\section*{Electron temperature and velocity saturation from energy balance}

Consider electrons of charge $-q$, with $q>0$, in an isotropic parabolic band of effective mass $m$. The gas is nondegenerate, has three translational degrees of freedom and is uniform in space, with number density $n$. A uniform electric field of magnitude $E$ points along $-z$, so that the force on each electron is $qE$ along $+z$. The drift velocity $v$ is the mean electron velocity along $+z$. The lattice is a heat bath at temperature $T_L$, collisions conserve the number of electrons, and $k_B$ is the Boltzmann constant.

\subsection*{Problem 1. Balance of momentum and energy}

The distribution $f(\mathbf c,t)$ of electron velocities $\mathbf c$, normalised to $\int f\,d^3c=n$, obeys the Boltzmann equation
\begin{equation}
\frac{\partial f}{\partial t}+\frac{qE}{m}\frac{\partial f}{\partial c_z}
=\left(\frac{\partial f}{\partial t}\right)_{\mathrm{coll}} .
\label{eq:boltzmann}
\end{equation}
Let $f$ be symmetric about the $z$ axis and fall off faster than any power of $|\mathbf c|$. With angular brackets for averages over $f$, define the mean energy $w$ and the electron temperature $T_e$ by
\begin{equation}
w=\tfrac12 m\langle c^2\rangle ,\qquad
\tfrac32 k_BT_e=\tfrac12 m\langle|\mathbf c-v\hat{\mathbf z}|^2\rangle .
\end{equation}
Let collisions remove momentum at the rate $mv/\tau_m$ per electron and pass energy to the lattice at the rate $(w-\tfrac32k_BT_L)/\tau_e$ per electron; these rates define the momentum relaxation time $\tau_m$ and the energy relaxation time $\tau_e$. Derive the equations of motion of $v$ and $w$, and find their stationary form.

\paragraph{Solution.}
Multiply Eq.~\eqref{eq:boltzmann} by a polynomial $g(\mathbf c)$, integrate over velocities and divide by $n$. In the field term an integration by parts moves the derivative from $f$ to $g$, and the boundary term vanishes because of the decay of $f$:
\begin{equation}
\frac{d\langle g\rangle}{dt}=\frac{qE}{m}\left\langle\frac{\partial g}{\partial c_z}\right\rangle
+\left(\frac{d\langle g\rangle}{dt}\right)_{\mathrm{coll}} .
\end{equation}
For $g=mc_z$ the derivative is $m$, and for $g=\tfrac12mc^2$ it is $mc_z$, with average $mv$. Inserting the two collision rates gives
\begin{equation}
m\frac{dv}{dt}=qE-\frac{mv}{\tau_m},
\label{eq:momentum}
\end{equation}
\begin{equation}
\frac{dw}{dt}=qEv-\frac{w-\tfrac32k_BT_L}{\tau_e}.
\label{eq:energy}
\end{equation}
To relate $w$ to $T_e$, write $\mathbf c$ as the sum of $v\hat{\mathbf z}$ and a remainder of zero mean. The cross term in $\langle c^2\rangle$ averages to zero, so
\begin{equation}
w=\tfrac32k_BT_e+\tfrac12mv^2 .
\label{eq:split}
\end{equation}
In the stationary state Eq.~\eqref{eq:momentum} gives $v=\mu E$, with the mobility $\mu=q\tau_m/m$. Equation~\eqref{eq:energy} then becomes
\begin{equation}
q\mu E^2=\frac{\tfrac32k_B(T_e-T_L)+\tfrac12mv^2}{\tau_e}.
\label{eq:stationary}
\end{equation}
The left side is the power that one electron draws from the field, and the right side is the power that it hands to the lattice.

\subsection*{Problem 2. The electron temperature}

Adopt three premises, which hold from here on unless a problem lifts one of them.
\begin{itemize}
\item[(A)] The mobility is $\mu=\mu_0T_L/T_e$, where the low-field mobility $\mu_0$ does not depend on $E$ or $T_e$.
\item[(B)] The energy relaxation time $\tau_e$ does not depend on $E$ or $T_e$.
\item[(C)] The drift energy $\tfrac12mv^2$ is dropped from Eq.~\eqref{eq:split}, so that $w=\tfrac32k_BT_e$.
\end{itemize}
Find the stationary electron temperature as a function of the field, and give its forms in weak and in strong fields.

\paragraph{Solution.}
Under these premises Eq.~\eqref{eq:stationary} reads
\begin{equation}
q\mu_0\frac{T_L}{T_e}E^2=\frac{3k_B(T_e-T_L)}{2\tau_e}.
\label{eq:balance}
\end{equation}
Dividing by $3k_BT_L/(2\tau_e)$ collects all parameters into one characteristic field $E_c$. Define this field, the reduced field $x$ and the reduced temperature $\theta$ by
\begin{equation}
E_c^2=\frac{3k_BT_L}{2q\mu_0\tau_e},\qquad x=\frac{E}{E_c},\qquad \theta=\frac{T_e}{T_L}.
\label{eq:Ec}
\end{equation}
Thus $E_c$ is the field at which an electron of mobility $\mu_0$ would draw the thermal energy $\tfrac32k_BT_L$ in one time $\tau_e$. The balance becomes $x^2/\theta=\theta-1$, or
\begin{equation}
\theta(\theta-1)=x^2 .
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-x^2$, so for $x>0$ one root is positive and one is negative. A temperature defined by a mean square velocity cannot be negative, which selects
\begin{equation}
\boxed{\;\frac{T_e}{T_L}=\frac{1+\sqrt{1+4(E/E_c)^2}}{2}\;}
\label{eq:Te}
\end{equation}
This function equals $1$ at zero field, equals $(1+\sqrt5)/2$ at $E=E_c$, and increases without bound. Expanding the square root for small and for large $x$ gives
\begin{equation}
\theta=1+x^2-x^4+O(x^6),\qquad
\theta=x+\frac12+\frac1{8x}+O(x^{-3}).
\label{eq:limits}
\end{equation}
The temperature rise is therefore quadratic in a weak field, where the mobility is close to $\mu_0$. It is linear in a strong field, where the mobility falls as $1/E$ and cancels one of the two powers of $E$ in the input $q\mu E^2$.

\subsection*{Problem 3. Saturation of the drift velocity}

(a) Find the stationary drift velocity and its limit in a strong field. (b) Express the electron temperature and the field through the drift velocity, and find the differential mobility $dv/dE$. (c) Replace premise (A) by $\mu=\mu_0\theta^{-s}$ with $s\ge0$, and find the exponents for which the velocity has a finite, nonzero limit.

\paragraph{Solution.}
(a) Inserting Eq.~\eqref{eq:Te} in $v=\mu_0E/\theta$ gives
\begin{equation}
v=\frac{2\mu_0E}{1+\sqrt{1+4(E/E_c)^2}} .
\label{eq:v}
\end{equation}
For $E\ll E_c$ this reduces to $v=\mu_0E$. For $E\gg E_c$ the denominator grows as $2E/E_c$, and the velocity tends to the saturation velocity
\begin{equation}
\boxed{\;v_s=\mu_0E_c=\sqrt{\frac{3k_BT_L\,\mu_0}{2q\,\tau_e}}\;}
\label{eq:vs}
\end{equation}
The low-field line $\mu_0E$ thus meets the asymptote $v_s$ at $E=E_c$. With the reduced velocity $u=v/v_s=x/\theta$, Eq.~\eqref{eq:quadratic} gives $u=(\theta-1)/x$, and Eq.~\eqref{eq:limits} then gives the approach to saturation,
\begin{equation}
u=1-\frac{1}{2x}+O(x^{-2}).
\end{equation}

(b) Squaring $u=x/\theta$ and using Eq.~\eqref{eq:quadratic} yields $u^2=1-1/\theta$. Solving for $\theta$ and then for $x=u\theta$ gives
\begin{equation}
\frac{T_e}{T_L}=\frac{1}{1-u^2},\qquad \frac{E}{E_c}=\frac{u}{1-u^2}.
\label{eq:inverse}
\end{equation}
The stationary velocity therefore stays below $v_s$ at every finite field, and the electron temperature diverges as $v$ approaches $v_s$. The second relation has the derivative $dx/du=(1+u^2)/(1-u^2)^2$, so that
\begin{equation}
\frac{dv}{dE}=\mu_0\frac{(1-u^2)^2}{1+u^2}=\frac{\mu_0}{\theta(2\theta-1)}>0 .
\end{equation}
The velocity rises monotonically towards $v_s$.

The reduced field $x=E/E_c$ runs from the weak-field to the strong-field regime in the figure, which shows $\theta=T_e/T_L$ and $u=v/v_s$ on logarithmic axes at fixed $T_L$, $\mu_0$ and $\tau_e$. In a weak field the temperature stays near $T_L$ and the velocity follows the line $u=x$. Because $u\theta=x$, the two exchange roles around $E=E_c$, so that in a strong field the temperature approaches that same line while the velocity levels off at $v_s$.

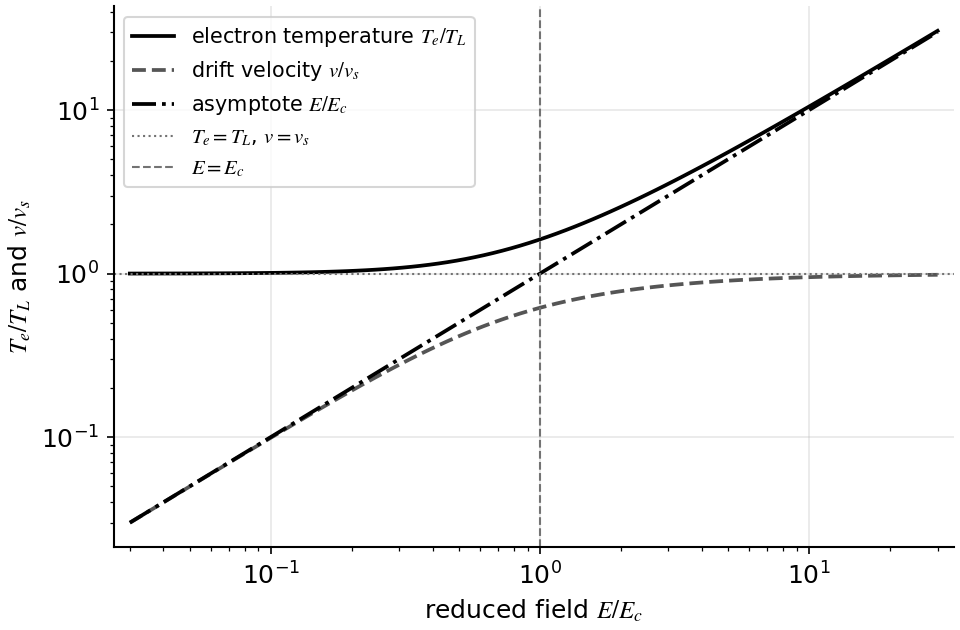

(c) With the same definitions of $E_c$ and $u$, the balance becomes $\theta^s(\theta-1)=x^2$, and the reduced velocity is $u=x\theta^{-s}$. For $\theta\ge1$ the left side of the balance increases from zero without bound, so there is one solution for each field. At large $x$ it behaves as $\theta\simeq x^{2/(1+s)}$, whence
\begin{equation}
u\simeq x^{(1-s)/(1+s)} .
\end{equation}
The velocity grows without bound for $s<1$ and tends to zero for $s>1$. At constant $\tau_e$, a finite and nonzero limit therefore requires $s=1$, which is premise (A).

\subsection*{Problem 4. The drift energy}

Lift premise (C). Define the low-field momentum relaxation time $\tau_0$ and the ratio $r$ by
\begin{equation}
\tau_0=\frac{m\mu_0}{q},\qquad r=\frac{\tau_0}{\tau_e},
\label{eq:r}
\end{equation}
and let $r<2$. For the stationary solution with $T_e\ge T_L$, find the size of the term that premise (C) drops and its effect on the saturation velocity.

\paragraph{Solution.}
By Eq.~\eqref{eq:vs}, the drift energy in units of the thermal energy of the lattice is
\begin{equation}
\frac{\tfrac12mv^2}{\tfrac32k_BT_L}=\frac{mv_s^2}{3k_BT_L}\,u^2=\frac r2\,u^2 .
\end{equation}
The momentum balance is unchanged, so $u=x/\theta$ still holds. The full balance \eqref{eq:stationary} becomes
\begin{equation}
\frac{x^2}{\theta}=\theta-1+\frac r2\,\frac{x^2}{\theta^2}.
\label{eq:drift}
\end{equation}
The last term is the fraction $r/(2\theta)=\tau_m/(2\tau_e)$ of the input on the left. This fraction is at most $r/2$ and decreases as the gas heats up. Substituting $x=u\theta$ turns Eq.~\eqref{eq:drift} into the linear equation $u^2\theta=\theta-1+ru^2/2$, with the solution
\begin{equation}
\theta-1=\left(1-\frac r2\right)\frac{u^2}{1-u^2}.
\label{eq:driftsolution}
\end{equation}
Compared with Eq.~\eqref{eq:inverse}, the temperature rise at a given velocity is smaller by the factor $1-r/2$. As $u$ runs from $0$ to $1$, both $\theta$ and $x=u\theta$ increase monotonically and diverge. The strong-field limit of the velocity is therefore still $\mu_0E_c$.

\subsection*{Problem 5. The approach to the stationary state}

The gas is in equilibrium with the lattice until a constant field $E>0$ is switched on at $t=0$. In the limit $r\to0$ at fixed $x$, find the time and the mean displacement needed to reach a given temperature, and describe the drift velocity during the heating.

\paragraph{Solution.}
In reduced variables Eq.~\eqref{eq:momentum} reads $r\tau_e\,du/dt=x-\theta u$. The inertial term and the drift energy are both proportional to $r$ and drop out in the limit, so that $u=x/\theta$ at each $t>0$. Write $\theta_\infty$ for the stationary value \eqref{eq:Te}, which satisfies $x^2=\theta_\infty(\theta_\infty-1)$. Equation~\eqref{eq:energy} becomes
\begin{equation}
\tau_e\frac{d\theta}{dt}=\frac{x^2}{\theta}-(\theta-1)
=\frac{(\theta_\infty-\theta)(\theta+\theta_\infty-1)}{\theta}.
\label{eq:ode}
\end{equation}
The right side is positive for $1\le\theta<\theta_\infty$ and negative for $\theta>\theta_\infty$, so the stationary state is stable. Its slope at $\theta_\infty$ is $-(2\theta_\infty-1)/\theta_\infty$, and a small deviation decays exponentially with the time constant
\begin{equation}
\tau_*=\frac{\theta_\infty}{2\theta_\infty-1}\,\tau_e .
\label{eq:taustar}
\end{equation}
This time falls from $\tau_e$ in a weak field to $\tau_e/2$ in a strong field.

To integrate Eq.~\eqref{eq:ode}, separate the variables and use the partial fractions
\begin{equation}
\frac{\theta}{(\theta_\infty-\theta)(\theta+\theta_\infty-1)}
=\frac{1}{2\theta_\infty-1}\left[\frac{\theta_\infty}{\theta_\infty-\theta}
-\frac{\theta_\infty-1}{\theta+\theta_\infty-1}\right].
\end{equation}
Integration from $\theta=1$ gives
\begin{equation}
t=\frac{\tau_e}{2\theta_\infty-1}\left[\theta_\infty\ln\frac{\theta_\infty-1}{\theta_\infty-\theta}
-(\theta_\infty-1)\ln\frac{\theta+\theta_\infty-1}{\theta_\infty}\right].
\label{eq:time}
\end{equation}
In the mean displacement $\Delta z=\int v\,dt$, the factor $1/\theta$ in $v=v_sx/\theta$ cancels the factor $\theta$ in $dt$. The remaining integral is
\begin{equation}
\begin{aligned}
\Delta z&=v_s\tau_e\,x\int_1^\theta\frac{d\theta'}{(\theta_\infty-\theta')(\theta'+\theta_\infty-1)}\\
&=\frac{v_s\tau_e\,x}{2\theta_\infty-1}\,
\ln\frac{(\theta_\infty-1)(\theta+\theta_\infty-1)}{\theta_\infty(\theta_\infty-\theta)} .
\end{aligned}
\label{eq:distance}
\end{equation}
The length scale of the heating is thus the prefactor $\ell=v_s\tau_e\,x/(2\theta_\infty-1)$, which reduces to $\mu_0E\tau_e$ in a weak field and tends to $v_s\tau_e/2$ in a strong field.

Just after the field is switched on, the gas is still at $T_L$ and drifts with the velocity $\mu_0E$, which is $\theta_\infty$ times the stationary velocity. The velocity then falls monotonically as the temperature rises. For $E>E_c$ it exceeds $v_s$ as long as $\theta<x$, so the bound $v<v_s$ of Problem~3 is a property of the stationary state.

\subsection*{Problem 6. Heat delivered to the lattice}

(a) Find the heat $H$ that the lattice receives per unit volume and time. (b) Let $N$ electrons in the stationary state fill a thin rectangular sheet of length $L$ and width $W$ uniformly. The sheet lies on the surface of a half-space that obeys Fourier's law with constant conductivity $\kappa$ and has the temperature $T_0$ far from the sheet. All the heat enters the half-space uniformly through the sheet, and the rest of the surface is adiabatic. Take the temperature at the centre of the sheet as the bath temperature $T_L$ of all the electrons, and relate $T_e-T_0$ to the total power $P$.

\paragraph{Solution.}
(a) The lattice receives the collision term of Eq.~\eqref{eq:energy}. With the magnitude $J=qnv$ of the current density,
\begin{equation}
H=\frac{3nk_B(T_e-T_L)}{2\tau_e}=JE-n\frac{dw}{dt}.
\end{equation}
In the transient of Problem~5, $H$ starts from zero, because the work of the field first goes into the energy of the gas. In the stationary state $H=JE$. Since $3k_BT_L/(2\tau_e)=qv_sE_c$, the stationary heat generation can be written as
\begin{equation}
H=nqv_sE_c\,(\theta-1).
\end{equation}
By Eq.~\eqref{eq:limits} it passes from $nq\mu_0E^2$ in a weak field to the straight line $nqv_s(E-E_c/2)$ in a strong field.

(b) The total power is $P=NqEv=3Nk_B(T_e-T_L)/(2\tau_e)$. The transfer from the electrons to the lattice therefore has the thermal resistance
\begin{equation}
R_{eL}=\frac{T_e-T_L}{P}=\frac{2\tau_e}{3Nk_B}.
\label{eq:ReL}
\end{equation}
A point source $dP$ on the adiabatic surface sends its heat through hemispheres of area $2\pi\rho^2$, so Fourier's law gives a temperature rise $dP/(2\pi\kappa\rho)$ at distance $\rho$. Superposing the sources of the sheet, with $\rho$ measured from its centre, gives
\begin{equation}
T_L-T_0=\frac{P}{2\pi\kappa LW}\int_{\mathrm{sheet}}\frac{dA}{\rho}.
\end{equation}
In polar coordinates $dA/\rho=d\rho\,d\varphi$, so the integral is the distance from the centre to the edge, integrated over the angle. The two axes and the two diagonals cut the rectangle into eight right triangles. In four of them the edge lies at $\rho=L/(2\cos\varphi)$ with $0\le\tan\varphi\le W/L$, and each contributes $(L/2)\,\mathrm{arsinh}(W/L)$. The other four contribute the same expression with $L$ and $W$ exchanged. The spreading resistance referred to the centre is then
\begin{equation}
R_{\mathrm{sp}}=\frac{T_L-T_0}{P}
=\frac{L\,\mathrm{arsinh}(W/L)+W\,\mathrm{arsinh}(L/W)}{\pi\kappa LW}.
\label{eq:Rsp}
\end{equation}
The same power crosses both resistances, so they add in series:
\begin{equation}
T_e-T_0=(R_{eL}+R_{\mathrm{sp}})\,P .
\label{eq:series}
\end{equation}

\subsection*{Problem 7. Electrons in a silicon MOSFET channel}

Model the channel of a silicon MOSFET as the sheet of Problem~6, with $L=200\ \mathrm{nm}$ and $W=1000\ \mathrm{nm}$, on a substrate at $T_0=300\ \mathrm{K}$. Treat its electrons as the uniform nondegenerate gas of Problem~1, in the uniform field $E=V/L$ of a voltage drop $V=1\ \mathrm{V}$. The assumed parameters of the model are
\begin{itemize}
\item the low-field mobility $\mu_0=300\ \mathrm{cm^2/(V\,s)}$,
\item the energy relaxation time $\tau_e=0.3\ \mathrm{ps}$,
\item the effective mass $m=0.25\,m_e$, with $m_e$ the free electron mass,
\item the sheet density $n_s=2 \times 10^{12}\ \mathrm{cm^{-2}}$,
\end{itemize}
all taken as independent of $T_L$. For the substrate use the compiled conductivity of bulk silicon, $\kappa=130\ \mathrm{W/(m\,K)}$ (Ioffe Institute), taken as constant.

(a) With $T_L=T_0$, find $E_c$, $v_s$, and the electron temperature and drift velocity in the channel, and tabulate their dependence on the field. (b) Find the effect of the drift energy. (c) Find the time and displacement in which the electrons complete nine tenths of their temperature rise. (d) Find the power, the heating of the lattice and its effect on the electrons.

\paragraph{Solution.}
(a) Equations~\eqref{eq:Ec} and \eqref{eq:vs} give
\begin{equation}
E_c=20.8\ \mathrm{kV/cm},\qquad v_s=6.23 \times 10^{6}\ \mathrm{cm/s}.
\end{equation}
The channel field is $E=50\ \mathrm{kV/cm}$, so $x=2.41$ and Eq.~\eqref{eq:Te} gives $\theta=2.96$. The electron temperature and the drift velocity \eqref{eq:v} are
\begin{equation}
T_e=888\ \mathrm{K},\qquad v=5.07 \times 10^{6}\ \mathrm{cm/s}.
\end{equation}
The same formulas give the following values, of which the fourth row is the operating point.
\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (kV/cm) & $E/E_c$ & $T_e$ (K) & $\mu$ ($\mathrm{cm^2/(V\,s)}$) & $v/v_s$\\
\hline
$5$ & $0.241$ & $316$ & $284$ & $0.228$\\
$10$ & $0.482$ & $358$ & $251$ & $0.403$\\
$20$ & $0.964$ & $476$ & $189$ & $0.608$\\
$50$ & $2.41$ & $888$ & $101$ & $0.814$\\
$100$ & $4.82$ & $1603$ & $56.1$ & $0.902$\\
\hline
\end{tabular}
\end{center}
By Eq.~\eqref{eq:inverse}, the velocity reaches nine tenths of $v_s$ at $E=98.3\ \mathrm{kV/cm}$, where $T_e=1579\ \mathrm{K}$.

(b) Equation~\eqref{eq:r} gives $\tau_0=42.6\ \mathrm{fs}$ and $r=0.142$, which meets the condition $r<2$ of Problem~4. Solving Eq.~\eqref{eq:drift} at the channel field gives $T_e=879\ \mathrm{K}$. Keeping the drift energy thus lowers the electron temperature by $0.97$ percent and raises the drift velocity by $0.98$ percent.

(c) In the limit treated in Problem~5, the final time constant \eqref{eq:taustar} is $\tau_*=0.180\ \mathrm{ps}$, and the length scale is $\ell=9.15\ \mathrm{nm}$. Nine tenths of the temperature rise is complete at $\theta=1+\tfrac9{10}(\theta_\infty-1)=2.76$. Equations~\eqref{eq:time} and \eqref{eq:distance} give for this point
\begin{equation}
t=0.360\ \mathrm{ps},\qquad \Delta z=25.3\ \mathrm{nm}.
\end{equation}
The stationary transit time is $L/v=3.95\ \mathrm{ps}$. The heating time is less than a fifth of this transit time, and the displacement is less than a fifth of the channel length.

(d) The channel holds $N=n_sLW=4000$ electrons and carries the current $I=qn_sWv=0.162\ \mathrm{mA}$. It dissipates $P=NqEv=IV=0.162\ \mathrm{mW}$. Equations~\eqref{eq:ReL} and \eqref{eq:Rsp} give
\begin{equation}
R_{eL}=3.62 \times 10^{6}\ \mathrm{K/W},\qquad R_{\mathrm{sp}}=8090\ \mathrm{K/W}.
\end{equation}
At fixed $\mu_0$ and $\tau_e$ we have $E_c^2\propto T_L$, so the power depends on the lattice temperature that it raises. With $x_0$ the reduced field at $T_L=T_0$, the lattice temperature solves
\begin{equation}
T_L-T_0=R_{\mathrm{sp}}\,\frac{2Nq\mu_0E^2}{1+\sqrt{1+4x_0^2\,T_0/T_L}} .
\end{equation}
Its root is $T_L-T_0=1.32\ \mathrm{K}$. This warming raises the electron temperature by $2.3\ \mathrm{K}$ and the drift velocity by $0.17$ percent above the values of part (a).

In this model channel, under premises (A) to (C) and with the assumed parameters, the resistance $R_{eL}$ in the series \eqref{eq:series} is $447$ times the spreading resistance. The electrons therefore lie $589\ \mathrm{K}$ above a lattice that is itself $1.32\ \mathrm{K}$ above the distant substrate, and they drift at the fraction $0.81$ of the saturation velocity $\mu_0E_c$.